Effective well width near the barrier top: a wrong count of levels and its repair

1. Beside the model

An electron moves along z across a film that fills |z| < t/2. Its potential energy U is 0 in the film and V in two barriers of unlimited thickness. Its effective mass m is m_w in the film and m_b in the barriers, and neither mass depends on energy. The wave vector in the plane of the film is zero. With a prime for the derivative, the envelope function ψ(z) obeys

−(ħ²/2)(ψ′/m)′ + Uψ = Eψ.   (1)

A level is bound if 0 < E < V, and its binding energy is B = V − E. The levels are numbered n = 1, 2, … from the ground level upward.

The setting is a silicon film of thickness t = 3 nm between SiO₂ barriers. It is represented by this one-band model with the assumed parameters V = 3.1 eV, m_w = 0.9 mₑ and m_b = 0.5 mₑ, where mₑ is the free-electron mass. Every number below belongs to the model. The question is how many levels the film binds and what binding energy the uppermost one has. The attempt in comment 4 answers it wrongly.

2. Beside the words "current-conserving matching"

Take ψ to be continuous and integrate (1) over a vanishing interval around an interface. The terms Uψ and Eψ are finite and contribute nothing in the limit, so ψ′/m is continuous. The probability current (ħ/m) Im(ψ*ψ′) is then continuous as well, while the slope ψ′ jumps in the ratio of the masses.

The well is symmetric, so each bound state is even or odd. In the film it is cos kz or sin kz, and in the barriers it falls as exp[−κ(|z| − t/2)], with

k = √(2m_w E)/ħ,   κ = √(2m_b(V − E))/ħ.   (2)

Equating −ψ′/(mψ) on the two sides of z = t/2 gives

(k/m_w) tan(kt/2) = κ/m_b   for even states,   (3a)

−(k/m_w) cot(kt/2) = κ/m_b   for odd states.   (3b)

3. Beside the step from two conditions to one

Define a phase φ between 0 and π/2 by

tan φ = m_b k/(m_w κ).   (4)

Condition (3a) becomes tan(kt/2) = cot φ, so kt/2 + φ is an odd multiple of π/2. Condition (3b) becomes −cot(kt/2) = cot φ, so kt/2 + φ is a multiple of π. Together they read

kt + 2φ = nπ,   (5)

with odd n for even states and even n for odd states. Hard walls at the interfaces correspond to φ = 0 and give kt = nπ. A positive φ lowers k, and the energy with it.

4. Wrong attempt

The reasoning in this comment is wrong, and so is its answer. A tilde marks the quantities it produces.

Start from (4) and (5):

kt + 2 arctan[m_b k/(m_w κ)] = nπ.   (W1)

"The oxide barrier is high. For every level, therefore, replace κ by κ₀ = √(2m_b V)/ħ and the arctangent by its argument":

φ = kd,   d = m_b/(m_w κ₀) = ħ√(m_b/m_w)/√(2m_w V).   (W2)

Then k(t + 2d) = nπ, which is the condition for a hard-wall film of width t + 2d:

Ẽₙ = n²π²ħ²/[2m_w(t + 2d)²].   (W3)

The parameters give d = 0.0871 nm, t + 2d = 3.174 nm and Ẽ₁ = 41.5 meV. "The barrier is 74.8 times as high as the ground level, and 2d is a mere 5.8 percent of t, so the expansion is safe." Going up the ladder,

Ẽ₈ = 2.65 eV < V,   Ẽ₉ = 3.36 eV > V.   (W4)

Wrong answer: the film binds 8 levels, and the uppermost has a binding energy of 446 meV.

5. The symptom: the level fails the condition it came from

Put the attempt's level back into (3a) or (3b), and call the left side divided by the right side Q. A solution has Q = 1. The attempt's wave number is k̃ = nπ/(t + 2d), so k̃t/2 = nπ/2 − k̃d. The tangent in (3a) for odd n and the negative cotangent in (3b) for even n both become cot(k̃d), and

Q = [m_b k̃/(m_w κ̃)] cot(k̃d),   (6)

where κ̃ follows from (2) at the energy Ẽₙ.

For the ground level Q = 1.004. For the eighth level Q = 2.20: once ψ is made continuous, ψ′/m is more than twice as large just inside the film as just outside. That function does not solve (1), and the uppermost level of the attempt is not a level of the film.

6. A second symptom: the wrong mass decides the count

A level reaches the barrier top when κ goes to zero. The wave number in the film then goes to

k_V = √(2m_w V)/ħ,

and the right sides of (3a) and (3b) vanish whatever m_b may be. Levels therefore appear at thicknesses where k_V t is a multiple of π. These thicknesses do not depend on the barrier mass.

The attempt puts the threshold of level n at k_V(t + 2d) = nπ. Since k_V d = √(m_b/m_w), its thresholds move with the barrier mass. With m_b made four times as large and all else unchanged, it would count 9 levels in place of 8, although no level can have crossed the barrier top during that change.

The same defect reaches the ground level. With the assumed V and masses, (W3) puts Ẽ₁ above V for t < 0.193 nm, so that a thinner well of the model would bind nothing. Yet (3a) has a root at every t > 0. As k grows from zero, its left side rises from zero and either diverges at kt = π or is still positive at k = k_V. Its right side starts positive and falls to zero at k_V. The two sides must cross.

7. The faulty line

The fault lies in (W2), in the words "for every level". Line (W1) is (5) unchanged, and (W3) and (W4) follow correctly from (W2). To see what (W2) discards, introduce

x = k/k_V = √(E/V),   r = √(m_b/m_w),   w = k_V t.   (7)

Bound levels have 0 < x < 1. In the setting r = 0.745 and w = 25.67. From (2), κ = κ₀√(1 − x²), and kd = rx, so (4) becomes

φ(x) = arctan[rx/√(1 − x²)].   (8)

Line (W2) says φ = rx, which is the first term of the series of (8) in x. The small quantity is thus E/V of the level being calculated. The two checks quoted in the attempt do not test it: V/Ẽ₁ concerns the ground level, and 2d/t = 2r/w does not contain the energy of the level at all.

At the attempt's ground level x² = 0.0134, and (8) gives φ = 0.08657 rad against rx = 0.08621 rad. At its eighth level x² = 0.856, and (8) gives φ = 1.07 rad against rx = 0.690 rad. There κ₀ is 2.64 times the decay constant that it replaces.

8. Beside the two replacements in (W2)

Line (W2) makes two replacements, and they push in opposite directions. Writing κ₀ for κ lowers the phase. Writing the argument for the arctangent raises it. Undoing one of them alone does not repair the count.

If the energy dependence of κ is restored and the arctangent is left out, the condition is wx + 2rx/√(1 − x²) = nπ. Its left side grows without bound as x approaches 1, so it has a root for every n and predicts infinitely many bound levels.

If the arctangent is restored and κ₀ is kept, the condition is wx + 2 arctan(rx) = nπ. Its left side is smaller than the attempt's wx + 2rx, so it raises every level further and finds no level that the attempt missed. The mended derivation must keep both features: the argument in (8) diverges at the barrier top, and the arctangent turns that divergence into the finite phase π/2.

9. The mended derivation

Keep the full phase (8) in (5). The levels are the roots of

F(x) = wx + 2φ(x) = nπ,   Eₙ = Vxₙ².   (9)

Differentiating (8) gives

φ′(x) = r/{√(1 − x²) [1 − (1 − r²)x²]}.   (10)

The square bracket equals 1 − x² + r²x² and is positive for 0 < x < 1. Hence F rises steadily from F(0) = 0 to the limit w + π at x = 1. Each n with nπ < w + π has one root, and no other n has any. The number of bound levels is

N = the smallest integer not less than w/π.   (11)

This count does not contain m_b and is at least 1, which removes both defects of comment 6. The attempt counted the integers below (w + 2r)/π = 8.65. The mended count takes those below (w + π)/π = 9.17, so N = 9.

Counting the roots of (9) amounts to counting the integers that F(x)/π crosses, and the figure shows this near the barrier top for w = 25.67 and r = 0.745, beside the attempt's straight line (w + 2r)x/π. Both cross n = 8, the mended curve at x = 0.901 and the attempt's line only at x = 0.925. The mended curve then bends upward and crosses n = 9 at x = 0.992, while the straight line reaches the barrier top at the height 8.65 and so misses the ninth level.

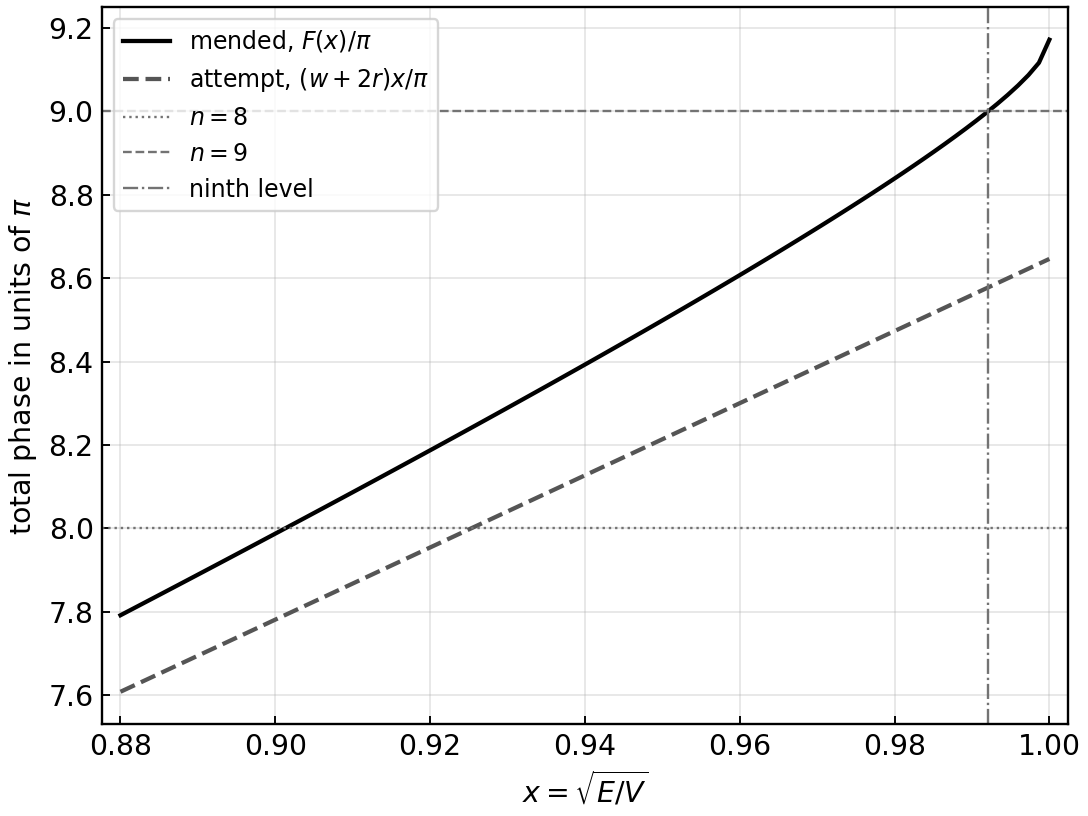

The picture of a wider hard-wall film survives if the added width is allowed to depend on energy. Define

D(E) = φ/k = d φ(x)/(rx).   (12)

Then (5) is k(t + 2D) = nπ, and

Eₙ = n²π²ħ²/{2m_w[t + 2D(Eₙ)]²}.   (13)

Equation (13) is (9) rewritten, with the unknown energy on both sides. Each level has its own effective width.

10. Beside the meaning of D and d

By (5), k(t/2 + D) = nπ/2. The cosine or sine inside the film, continued past the interface, therefore has its next zero at the distance D. A hard wall placed there leaves the wave inside the film unchanged.

The length d comes from the same construction with a straight line in place of the sinusoid. By the matching rule, the slope just inside the interface z = t/2 is −(m_w/m_b)κψ. The tangent reaches zero after a distance m_b/(m_w κ), which tends to d as E/V goes to zero. Thus d is the decay length 1/κ₀ multiplied by m_b/m_w. In the setting 1/κ₀ = 0.157 nm and d = 0.0871 nm.

At the barrier top φ tends to π/2, and D tends to π/(2k_V), a quarter of the wavelength in the film. The ratio of this limit to d is π/(2r). In the setting the limit is 0.184 nm, or 2.11 times the value that the attempt used.

11. Beside the words "to leading order"

The phase (8) is at least arctan(rx), which is at least rx − (rx)³/3. It is at most its own argument rx/√(1 − x²). Dividing by rx gives

1 − r²x²/3 ≤ D/d ≤ 1/√(1 − x²).   (14)

So D is close to d when both E/V ≪ 1 and (m_b/m_w)E/V ≪ 1. Expanding (10) and integrating from zero gives the first correction:

D = d[1 + (1/2 − r²/3)x² + O(x⁴)].   (15)

The term 1/2 comes from the energy dependence of κ, and the term −r²/3 from the arctangent.

For the ground level, (5) gives kt < π, so E₁ lies below the level E_hw = π²ħ²/(2m_w t²) of a hard-wall film of width t. The two conditions are therefore met when V ≫ E_hw and V ≫ (m_b/m_w)E_hw. Under these premises the ground level is, to leading order,

E₁ ≈ π²ħ²/[2m_w(t + 2d)²],   d = ħ√(m_b/m_w)/√(2m_w V).   (16)

In the setting E_hw = 46.4 meV, less than a fiftieth of V, and m_b < m_w. The attempt was entitled to (16) for the ground level. It had no such ground for the eighth and ninth.

12. Beside the level just under the top

Near the barrier top the small quantity is y = √(1 − x²) = √(B/V). Write (8) as φ = π/2 − arctan[y/(rx)] and insert it in (9):

w√(1 − y²) − 2 arctan[y/(r√(1 − y²))] = (n − 1)π.   (17)

Let δ = w − (n − 1)π be the phase by which the film exceeds the threshold of level n. For y ≪ 1 and y ≪ r, expansion of (17) through second order gives δ = 2y/r + wy²/2. The positive root is

y = [√(4/r² + 2wδ) − 2/r]/w,   B ≈ Vy².   (18)

For the ninth level δ = 0.539, and (18) gives y = 0.126 and B ≈ 48.89 meV. The numerical root of (9) gives B = 48.85 meV. The expansion about the top thus recovers the level that the expansion about the bottom lost.

Mended answer: the film binds 9 levels, and the uppermost has a binding energy of 48.8 meV.

13. The size of the error in the energies

Dividing (W3) by (13) gives the error of the attempt for any bound level:

Ẽₙ/Eₙ = {[t + 2D(Eₙ)]/(t + 2d)}².   (19)

For a level that meets the conditions of comment 11, (15) reduces this, to first order in Eₙ/V, to

Ẽₙ/Eₙ − 1 ≈ [4d/(t + 2d)] (1/2 − r²/3) Eₙ/V.   (20)

For the ground level in the setting, (20) gives 0.0462 percent, and the root of (9) gives 0.0465 percent. The bare width t would put the same level 12.0 percent too high.

For r ≤ 1, as in the setting, the sign of the error is fixed over the whole well. The denominator of (10) then falls as x grows, so φ′ rises from its initial value r. The ratio φ/x is the mean of φ′ between 0 and x and rises too. Hence D grows steadily from d to π/(2k_V), and (19) gives

1 < Ẽₙ/Eₙ < [(w + π)/(w + 2r)]².   (21)

Every level of the attempt is too high, and the relative error grows with n. In the setting the upper bound corresponds to 12.5 percent. The roots of (9) give the following values.

n | Eₙ (eV) | Ẽₙ (eV) | D (nm) | Ẽₙ − Eₙ (meV) | error (percent)
1 | 0.04145 | 0.04147 | 0.0875 | 0.0193 | 0.0465
2 | 0.1656 | 0.1659 | 0.0886 | 0.314 | 0.190
3 | 0.3716 | 0.3732 | 0.0906 | 1.64 | 0.442
4 | 0.6581 | 0.6635 | 0.0936 | 5.43 | 0.825
5 | 1.023 | 1.037 | 0.0980 | 14.1 | 1.38
6 | 1.461 | 1.493 | 0.104 | 32.0 | 2.19
7 | 1.965 | 2.032 | 0.114 | 66.8 | 3.40
8 | 2.518 | 2.654 | 0.129 | 136 | 5.40
9 | 3.051 | 3.359 | 0.165 | 308 | 10.1

By (19) the error reaches 1 percent at E/V = 0.251, which lies between the fourth and fifth levels.

14. The size of the error in the answer

The binding energy is the difference V − E, so it takes the same absolute error as E with the opposite sign. With B̃ = V − Ẽ,

(B̃ − B)/B = −(E/B)(Ẽ/E − 1).   (22)

The factor E/B grows without bound toward the barrier top. For the eighth level it is 4.33, and it turns an error of 5.40 percent in the energy into a shortfall of 23.4 percent in the binding energy: 446 meV in place of 582 meV. For the ninth level the error of 308 meV exceeds the whole binding energy, and the level drops out of the count. The attempt then takes the eighth level for the uppermost, and its answer is 9.13 times too large.

The loss of a level recurs as the thickness is varied. Level n is bound for t > (n − 1)π/k_V, while the attempt admits it for t > (nπ − 2r)/k_V. For 2r < π it is missed over a window of width (π − 2r)/k_V. These windows repeat with period π/k_V and cover the fraction 1 − 2r/π of each period, here 52.5 percent. The window of the ninth level runs from 2.94 nm to 3.13 nm and contains the given thickness.

15. Beside a ground level near the top

The ground level itself falls under the slip when the barrier is low. Keep the thickness and both masses, and lower V until (W3) puts Ẽ₁ at the barrier top. This happens at w = π − 2r, that is, at

V = ħ²(π − 2r)²/(2m_w t²) = 12.8 meV.

The attempt then gives zero binding energy. Equation (9) gives E₁ = 9.20 meV and a binding energy of 3.62 meV. The leading-order width, which puts the ground level 0.0465 percent too high under the 3.1 eV barrier, puts it 39.3 percent too high under this one.